# Hydrogen-limited growth ceiling for silane and higher silanes

**Conventions.** The precursor is a saturated open-chain silane Si$_n$H$_{2n+2}$ with $n\ge 1$. The surface has $N_s$ silicon atoms per area, and each binds at most one hydrogen atom. The fraction that carries hydrogen is $\theta$, with $0\le\theta\le 1$. The flux $J$ counts the precursor molecules that react per area and time, and $R$ counts the silicon atoms added to the crystal per area and time.

The desorption constant $k$ refers to hydrogen **atoms**: without supply, $d\theta/dt=-k\theta$. Since each H$_2$ molecule removes two atoms, the H$_2$ flux is $kN_s\theta/2$.

**Premises.**

1. All silicon of a reacted molecule enters the crystal, and all its hydrogen goes to surface sites. No hydrogen is stored elsewhere.
2. Hydrogen leaves by first-order desorption of H$_2$ and in no other way. The precursor is its sole source.
3. Growth renews the surface without changing $N_s$, and $k$ depends on temperature alone.

Problem 5 replaces the first two premises by a different reaction path; all other problems keep them.

## Problem 1. The hydrogen balance

Write the rate equation for $\theta$ and find the steady growth rate as a function of $\theta$.

**Solution.** Each reacted molecule delivers $2n+2$ hydrogen atoms. Gain minus loss per area gives

$$N_s\frac{d\theta}{dt}=(2n+2)J-kN_s\theta .$$

The same molecule delivers $n$ silicon atoms, so $R=nJ$. Eliminating $J$ yields

$$R=c_nN_s\left(k\theta+\frac{d\theta}{dt}\right),\qquad c_n=\frac{n}{2n+2}.$$

In the steady state $d\theta/dt=0$, and therefore

$$R=c_n\,kN_s\,\theta .$$

The factor $c_n$ is the number of silicon atoms delivered per hydrogen atom. Counting H$_2$ molecules leads to the same result: their flux $kN_s\theta/2$ must equal $(n+1)J$, because each precursor molecule contains hydrogen for $n+1$ molecules of H$_2$.

## Problem 2. The ceiling and the chain length

(a) Find the upper bound on the steady growth rate.
(b) Compare the bounds for different $n$ at equal temperature, and show that none reaches twice the silane value.

**Solution.** (a) Since $\theta\le 1$,

$$R\le R_n^{\max}=kN_s\,\frac{n}{2n+2}.$$

Neither pressure nor reaction probability appears in this bound. They can change the rate through $\theta$, but $\theta$ cannot exceed one.

(b) Both $k$ and $N_s$ belong to the surface and cancel in the ratio:

$$\frac{R_n^{\max}}{R_1^{\max}}=\frac{n/(2n+2)}{1/4}=\frac{2n}{n+1}=2-\frac{2}{n+1}.$$

| Precursor | $n$ | Si per H, $c_n$ | Ceiling relative to silane |
|---|---:|---:|---:|
| SiH$_4$ | 1 | 1/4 | 1 |
| Si$_2$H$_6$ | 2 | 1/3 | 4/3 |
| Si$_3$H$_8$ | 3 | 3/8 | 3/2 |
| Si$_4$H$_{10}$ | 4 | 2/5 | 8/5 |

The ratio rises with $n$ and stays below 2 for every finite $n$. The composition shows why: a chain carries two hydrogen atoms per silicon atom plus two more at its ends. Lengthening the chain spreads the two end atoms over more silicon, but leaves the other two per silicon atom in place. The hydrogen burden per silicon atom thus falls from 4 towards 2.

## Problem 3. How pressure brings the surface to the ceiling

Let $F$ be the flux of precursor molecules striking the surface. Assume that reaction needs two free sites, distributed at random, so that

$$J=SF(1-\theta)^2,$$

where $S$ is the reaction probability on the bare surface and does not depend on pressure. Find (a) the steady coverage, (b) the order of the growth rate in pressure at fixed temperature, and (c) the response of the rate to $k$ at fixed $SF$.

**Solution.** (a) Define the ratio of the hydrogen supply to a bare surface to the greatest possible hydrogen loss:

$$\lambda=\frac{(2n+2)SF}{kN_s}.$$

The steady balance is $\lambda(1-\theta)^2=\theta$. With $u=1-\theta$ it becomes $\lambda u^2+u-1=0$, whose positive root is

$$u=\frac{-1+\sqrt{1+4\lambda}}{2\lambda}=\frac{2}{1+\sqrt{1+4\lambda}} .$$

Setting $s=\sqrt{1+4\lambda}$ gives

$$\theta=1-\frac{2}{1+s}=\frac{s-1}{s+1}.$$

For finite $\lambda$ the coverage is below one, and it tends to one as $\lambda\to\infty$. The ceiling is therefore approached from below and is not reached at finite pressure.

(b) At fixed temperature $F$, and hence $\lambda$, is proportional to pressure, while $R$ is proportional to $\theta$. From

$$\frac{d\ln\theta}{ds}=\frac{1}{s-1}-\frac{1}{s+1}=\frac{2}{s^2-1}=\frac{1}{2\lambda},\qquad \frac{ds}{d\lambda}=\frac{2}{s},$$

it follows that

$$\frac{d\ln R}{d\ln p}=\lambda\cdot\frac{1}{2\lambda}\cdot\frac{2}{s}=\frac{1}{\sqrt{1+4\lambda}} .$$

The order falls from one at $\lambda\to0$ to zero at $\lambda\to\infty$. In the first limit $\theta\to\lambda$, so the rate becomes $R=nSF$ and is set by supply. In the second it becomes $R_n^{\max}$ and is set by desorption.

(c) At fixed $SF$, $\lambda$ is proportional to $1/k$. Since $R\propto k\,\theta(\lambda)$,

$$\left(\frac{\partial\ln R}{\partial\ln k}\right)_{SF}=1-\frac{1}{\sqrt{1+4\lambda}} .$$

If $k=\nu e^{-E/k_BT}$ with constant $\nu$ and $E$, the apparent activation energy at fixed $SF$ is $E(1-1/s)$. It tends to the full desorption energy $E$ at the ceiling.

## Problem 4. Starting from a bare surface

The surface carries no hydrogen at $t=0$. Can growth exceed the ceiling during the start, and by how much in total?

**Solution.** Integrating the time-dependent rate of Problem 1 gives the silicon deposited per area,

$$Q(t)=c_nN_s\left[\theta(t)+k\int_0^t\theta(t')\,dt'\right].$$

Because $\theta\le1$,

$$Q(t)\le R_n^{\max}t+c_nN_s .$$

The total excess over growth at the ceiling is at most $c_n$ silicon atoms per surface site. Free sites act as a hydrogen store that can be filled once. Dividing by $t$ bounds the mean rate:

$$\frac{Q(t)}{t}\le R_n^{\max}\left(1+\frac{1}{kt}\right).$$

The instantaneous rate can be much less restricted. With the supply law of Problem 3 its initial value is

$$R(0)=nSF=\lambda R_n^{\max},$$

which exceeds the ceiling whenever $\lambda>1$. The ceiling is thus a bound on steady growth and on the long-time mean.

## Problem 5. A path that returns silane to the gas

Let $n\ge2$. Suppose that a fraction $f$ of the reacted molecules each sends one SiH$_4$ molecule back to the gas, and that this molecule does not react again. The remaining atoms follow the original premises. Find the new ceiling.

**Solution.** A molecule on this path leaves $n-1$ silicon atoms and $2n-2$ hydrogen atoms on the surface. Averaged over all reacted molecules, the deposits are $n-f$ silicon atoms and $2n+2-4f$ hydrogen atoms. The hydrogen balance then gives

$$R^{\max}(f)=kN_s\,\frac{n-f}{2n+2-4f}.$$

Its slope is

$$\frac{dR^{\max}}{df}=kN_s\,\frac{2n-2}{(2n+2-4f)^2}>0 .$$

The returned molecule takes away four hydrogen atoms with one silicon atom, a larger hydrogen share than that of the precursor. Losing this silicon therefore **raises** the ceiling.

At $f=1$ the ceiling is $kN_s/2$ for every $n\ge2$, exactly twice the silane value. For trisilane it rises from $3kN_s/8$ to $kN_s/2$, by a factor 4/3. The bound $kN_s\,n/(2n+2)$ can therefore fail when part of the precursor's hydrogen returns to the gas as SiH$_4$.

## Problem 6. The ceiling for Si$_3$H$_8$ on Si(100) at 475 °C

Treat a model Si(100) surface with diamond structure and an assumed cubic cell edge $a=$ 0.54 nm. Each surface atom offers one hydrogen site. Use $k=\nu e^{-E/k_BT}$ with an assumed prefactor $\nu=$ 10¹⁵ s$^{-1}$ and an assumed desorption energy $E=$ 2.5 eV. Find the ceiling as an atom flux and as a thickness grown in 60 s.

**Solution.** The temperature is 748.15 K, and the desorption constant is

$k=$ 0.0144 s$^{-1}$.

A (100) plane of the diamond structure has two atoms per area $a^2$, so

$N_s=2/a^2=$ 6.86 × 10¹⁴ cm$^{-2}$.

For trisilane $n=3$ and $c_3=3/8$. The ceiling is

$R_3^{\max}=\tfrac38kN_s=$ 3.71 × 10¹² cm$^{-2}$ s$^{-1}$.

The crystal contains eight atoms per volume $a^3$. The growth velocity at the ceiling is therefore

$$v_3^{\max}=R_3^{\max}\frac{a^3}{8}=\frac38\,k\,\frac a4 .$$

In 60 s this amounts to 0.0438 nm. The silane ceiling on the same surface amounts to 0.0292 nm in that time.

The absolute values belong to the model, because they rest on assumed parameters. Lowering $E$ by 0.1 eV at fixed $\nu$ would multiply both ceilings by $e^{\Delta E/k_BT}=$ 4.72. Their ratio 3/2 would not change, since it follows from the molecular formulas and the premises.

## Problem 7. Growth at a stated pressure

The Si$_3$H$_8$ partial pressure is 1 Pa. The gas is ideal, at the surface temperature, and its pressure at the surface equals the stated value. Take the supply law of Problem 3 with an assumed reaction probability $S_3=$ 10⁻³ for trisilane. The molecular mass is 92.3 amu.

(a) How close is steady growth to the ceiling, and what does doubling the pressure achieve?
(b) Silane, with mass 32.1 amu and an assumed reaction probability $S_1=$ 10⁻⁶, replaces trisilane at the same pressure and temperature. Compare the growth rates.
(c) How much can a bare start add to the trisilane layer?

**Solution.** (a) The flux striking the surface is

$$F=\frac{p}{\sqrt{2\pi mk_BT}},$$

which gives 1.00 × 10¹⁸ cm$^{-2}$ s$^{-1}$ for trisilane. With eight hydrogen atoms per molecule,

$\lambda_3=8S_3F/(kN_s)=$ 811, and $\theta_3=$ 0.965.

More than nine tenths of the sites carry hydrogen. The growth rate is the same fraction $\theta_3$ of the ceiling, or 0.0423 nm in 60 s.

The pressure order is $1/\sqrt{1+4\lambda_3}=$ 0.0176. Doubling the pressure raises the growth rate by 1.03 percent. At fixed $SF$ the apparent activation energy is 2.46 eV.

(b) Silane brings four hydrogen atoms per molecule. Its own flux gives $\lambda_1=$ 0.687 and $\theta_1=$ 0.319, so it grows at less than half of its ceiling. The ratio of the actual rates is

$$\frac{R_3}{R_1}=\frac{3/8}{1/4}\,\frac{\theta_3}{\theta_1}=\frac32\,\frac{\theta_3}{\theta_1},$$

with the value 4.54. It exceeds 2 without contradicting Problem 2. The factor 3/2 compares the ceilings; the remaining factor $\theta_3/\theta_1$ arises because silane does not fill the surface to the same degree. At equal coverage the second factor is one.

Each growth rate rises with pressure and levels off below its own ceiling, trisilane at much lower pressure than silane. The curves give the steady rate in units of the silane ceiling $R_1^{\max}$ against the pressure of either precursor, with the temperature fixed at 475 °C and the reaction probabilities at $S_3=$ 10⁻³ and $S_1=$ 10⁻⁶; the horizontal lines mark the two ceilings. Only where both curves have flattened does the ratio of the rates approach 3/2.

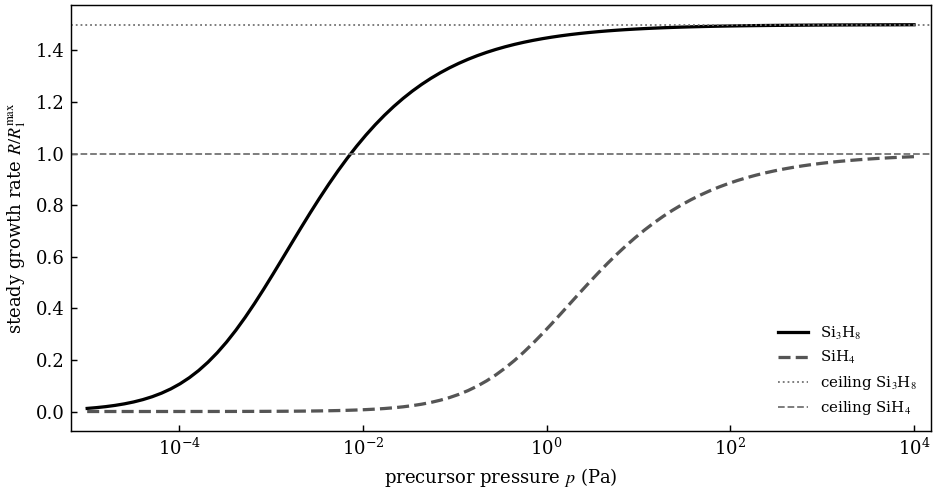

(c) By Problem 4 the excess is at most $c_3N_s$ atoms per area. Multiplication by the atomic volume $a^3/8$ turns this into a thickness:

$$\Delta h\le\frac38\,\frac a4 .$$

The bound is 0.0506 nm. Over 3600 s the mean growth rate can therefore exceed the ceiling by at most the factor $1+1/(kt)=$ 1.019.

**Final result.** Under the stated premises, steady growth from Si$_n$H$_{2n+2}$ obeys

$$\boxed{R\le kN_s\,\frac{n}{2n+2}},\qquad \frac{R_n^{\max}}{R_1^{\max}}=\frac{2n}{n+1}<2 .$$

For Si$_3$H$_8$ on the model Si(100) surface at 475 °C, the ceiling is 3.71 × 10¹² silicon atoms per cm$^2$ and second, 3/2 of the silane ceiling.